\section*{Balance and conventions}

Carbon monoxide outgasses at constant throughput $Q$ into a chamber of volume $V$, pumped by a titanium film. Gas amounts $q$ and capacity $C$ are pressure--volume products at one fixed gas temperature. Premises:
\begin{itemize}
\item speed at the chamber $S=S_0(1-q/C)$; bound gas stays bound;
\item a flash is instantaneous, releases no gas and resets $q$ to 0;
\item the next flash comes when $P$ returns to $P_{\max}$, with $S_0P_{\max}>Q$.
\end{itemize}
With $t=0$ at a flash,
\begin{equation}
V\dot P=Q-SP,\qquad \dot q=SP,\qquad P(0)=P_{\max},\quad q(0)=0 .
\end{equation}
Adding and integrating gives $q=Qt+V(P_{\max}-P)$. At the next flash, $t=T$, this is $q(T)=QT$. Since $q<C$, it follows that $T<C/Q$.

\section*{Dimensional analysis}

Six quantities ($T,Q,S_0,C,V,P_{\max}$) in three independent dimensions (pressure, volume, time) leave three groups:
\begin{equation}
\tau_r=\frac{QT}{C},\qquad m=\frac{S_0P_{\max}}{Q}>1,\qquad \varepsilon=\frac{VQ}{S_0C}.
\end{equation}
So $T=(C/Q)\,f(m,\varepsilon)$. With $\tau=Qt/C$, $p=S_0P/Q$, $\theta=q/C$:
\begin{equation}
\varepsilon p'=1-(1-\theta)p,\qquad \theta'=(1-\theta)p,\qquad \theta=\tau+\varepsilon(m-p).
\label{ode}
\end{equation}
Put $y=1-\theta$ and eliminate $p$:
\begin{equation}
y'=-\Big(m+\frac{\tau-1}{\varepsilon}\Big)y-\frac{y^2}{\varepsilon}.
\end{equation}
This is linear in $1/y$. With $y(0)=1$,
\begin{equation}
y=\frac{G(\tau)}{1+J(\tau)},\quad G(\tau)=e^{-m\tau+(\tau-\tau^2/2)/\varepsilon},\quad J(\tau)=\frac1\varepsilon\int_0^\tau G(x)\,dx .
\end{equation}
The return $p=m$ means $\theta=\tau$, so $\tau_r$ is the first positive root of
\begin{equation}
(1-\tau)\,[1+J(\tau)]=G(\tau).
\label{exact}
\end{equation}

\section*{Small $V$ or large $C$: $\varepsilon\to0$ at fixed $m$}

After the initial pump-down, expand $p=p_0+\varepsilon p_1$ in (\ref{ode}):
\begin{equation}
p_0=\frac1{1-\tau},\qquad p_1=mp_0^2-2p_0^3 .
\end{equation}
The leading term is the quasi-steady pressure
\begin{equation}
P=\frac{Q}{S_0(1-Qt/C)} .
\end{equation}
Setting $p=m$ gives $p_0=m+\varepsilon m^3$ to first order, hence $\tau_r=1-1/m+\varepsilon m$:
\begin{equation}
T=\frac CQ\Big(1-\frac{Q}{S_0P_{\max}}\Big)+\frac{VP_{\max}}{Q}.
\label{main}
\end{equation}
The first term is the quasi-steady interval, the second its leading volume correction. At $p_0=m$, $\varepsilon|p_1|/p_0=\varepsilon m^2$, so the expansion needs
\begin{equation}
\kappa=\varepsilon m^2=\frac{VS_0P_{\max}^2}{QC}\ll1,\qquad \varepsilon\ll1-\frac1m .
\end{equation}
The second condition lets the pump-down, of duration $V/S_0$, finish early in the interval.

\section*{$Q$, $S_0$, $P_{\max}$ inside the quasi-steady window}

\textbf{Far above the floor}, $m\gg1$:
\begin{equation}
T=\frac CQ-\frac{C}{S_0P_{\max}} .
\end{equation}
The deduction does not depend on $Q$.

\textbf{Near the floor}, $m=1+\eta$ with $\varepsilon\ll\eta\ll1$:
\begin{equation}
T=\frac CQ(\eta-\eta^2+\dots).
\end{equation}

\textbf{Crossover.} The asymptotes $C/Q$ and $\eta C/Q$ meet at $\eta=1$, that is $m=2$, where $T=C/(2Q)$.

\section*{Beyond the window}

\textbf{Small $Q$ or large $S_0$.} Here $m\to\infty$ at fixed $\nu=\varepsilon m=VP_{\max}/C$; take $\nu<1$. For fixed $\tau<1$, $y$ tends to the larger of $1-\nu-\tau$ and 0. Both lie below $1-\tau$, so $\tau_r\to1$. $G$ peaks at $x=1-\nu$; Laplace's method for $J(1)$ gives
\begin{equation}
1-\tau_r\simeq\sqrt{\frac{\varepsilon}{2\pi}}\;e^{-\kappa/2}.
\label{lap}
\end{equation}
Thus $T\to C/Q$ with an exponentially small deficit.

\textbf{Large $P_{\max}$.} Here $m\to\infty$ at fixed $\varepsilon$. For $\varepsilon m>1$, $J\le1/(\varepsilon m-1)\to0$, and (\ref{exact}) gives
\begin{equation}
1-\tau_r\simeq e^{1/(2\varepsilon)-m}.
\end{equation}

\textbf{Large $V$ or small $C$.} Here $\varepsilon\to\infty$ at fixed $m$. Integrating $\theta'/(1-\theta)=p$ up to the return gives
\begin{equation}
-\ln(1-\tau_r)=m\tau_r+\frac1\varepsilon\int_0^{\tau_r}(s-\theta)\,ds .
\label{log}
\end{equation}
At leading order $\tau_r=\tau_\infty$, the positive root of $\tau_\infty=1-e^{-m\tau_\infty}$. Inserting $\theta=1-e^{-ms}$ in the integral and linearising:
\begin{equation}
\tau_r=\tau_\infty-\frac{1}{\varepsilon}\,
\frac{\tau_\infty(1-\tau_\infty)\,(1-1/m-\tau_\infty/2)}{1-m(1-\tau_\infty)} .
\label{large}
\end{equation}

\textbf{$Q$ up to, or $S_0$, $P_{\max}$ down to, the floor.} Now $\eta\to0$ with $\eta\ll\varepsilon$. To the order needed, $\theta-s=\eta s-s^2/2$. Equation (\ref{log}) then gives
\begin{equation}
\tau_r=2\eta-\Big(\frac83+\frac{2}{3\varepsilon}\Big)\eta^2 .
\label{floor}
\end{equation}
This is twice the quasi-steady slope. For $\varepsilon\ll1$ the change of slope lies at $\eta$ of order $\varepsilon$.

The root $\tau_r$ of (\ref{exact}) joins the quasi-steady limit $1-1/m$ to the large-volume limit $\tau_\infty$; it is plotted against $m$ for two fixed values of $\varepsilon$, together with both limits. At every $m$ shown, the scaled interval grows with $\varepsilon$ and stays between the two limiting curves.

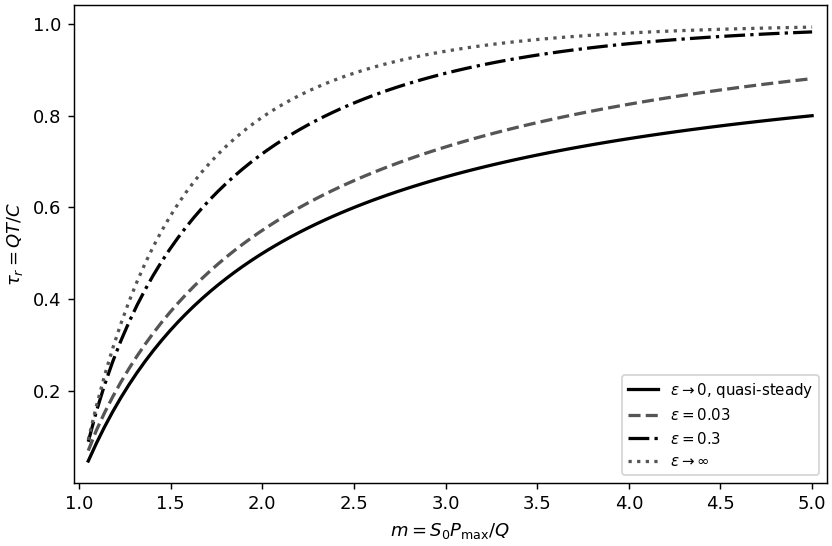

\section*{Crossovers}

Two conditions organise the quasi-steady window:
\begin{itemize}
\item $m=2$: the interval is half of $C/Q$;
\item $\kappa=1$: the volume term in (\ref{main}) equals the deduction $C/(S_0P_{\max})$, and the expansion ends.
\end{itemize}
$V$ and $C$ do not enter $m$, so they have the second crossover alone.

\section*{Numbers: CO in a surface-analysis chamber}

Given: $V=$ 0.050 m$^3$, $Q=$ 100 nPa\,m$^3$/s, $P_{\max}=$ 1 $\mu$Pa. Assumed film parameters: $S_0=$ 1.0 m$^3$/s, $C=$ 0.020 Pa\,m$^3$. The results belong to this model film.

Here $m=$ 10. The fresh-film pressure is $Q/S_0=$ 0.100 $\mu$Pa. Equation (\ref{main}) gives $T=$ 50.0 h, of which the volume term supplies 0.500 s.

Crossover values, each found by varying one parameter and holding the others:

\begin{center}
\begin{tabular}{lll}
parameter & $m=2$ & $\kappa=1$\\
\hline
$Q$ (nPa\,m$^3$/s) & 500 & 0.0025\\
$P_{\max}$ ($\mu$Pa) & 0.200 & 200\\
$S_0$ (m$^3$/s) & 0.200 & 40000\\
$V$ (m$^3$) & none & 2000\\
$C$ ($\mu$Pa\,m$^3$) & none & 0.500
\end{tabular}
\end{center}

The chamber lies between the two crossovers in $Q$, $P_{\max}$ and $S_0$. Its volume is below, and its film capacity above, the $\kappa=1$ value.

Scaling with the gas load, from (\ref{main}) at the same $P_{\max}$:

\begin{center}
\begin{tabular}{lll}
$Q$ (nPa\,m$^3$/s) & $m$ & $T$ (h)\\
\hline
10 & 100 & 550\\
100 & 10 & 50.0\\
500 & 2 & 5.56\\
900 & 1.11 & 0.617
\end{tabular}
\end{center}

From the first row to the second, $T$ falls by a factor 11.0, while $Q$ rises by a factor 10. From the third to the fourth, $T$ falls by 9.00 for a rise in $Q$ by 1.80: near the floor the factor $1-1/m$ controls the interval.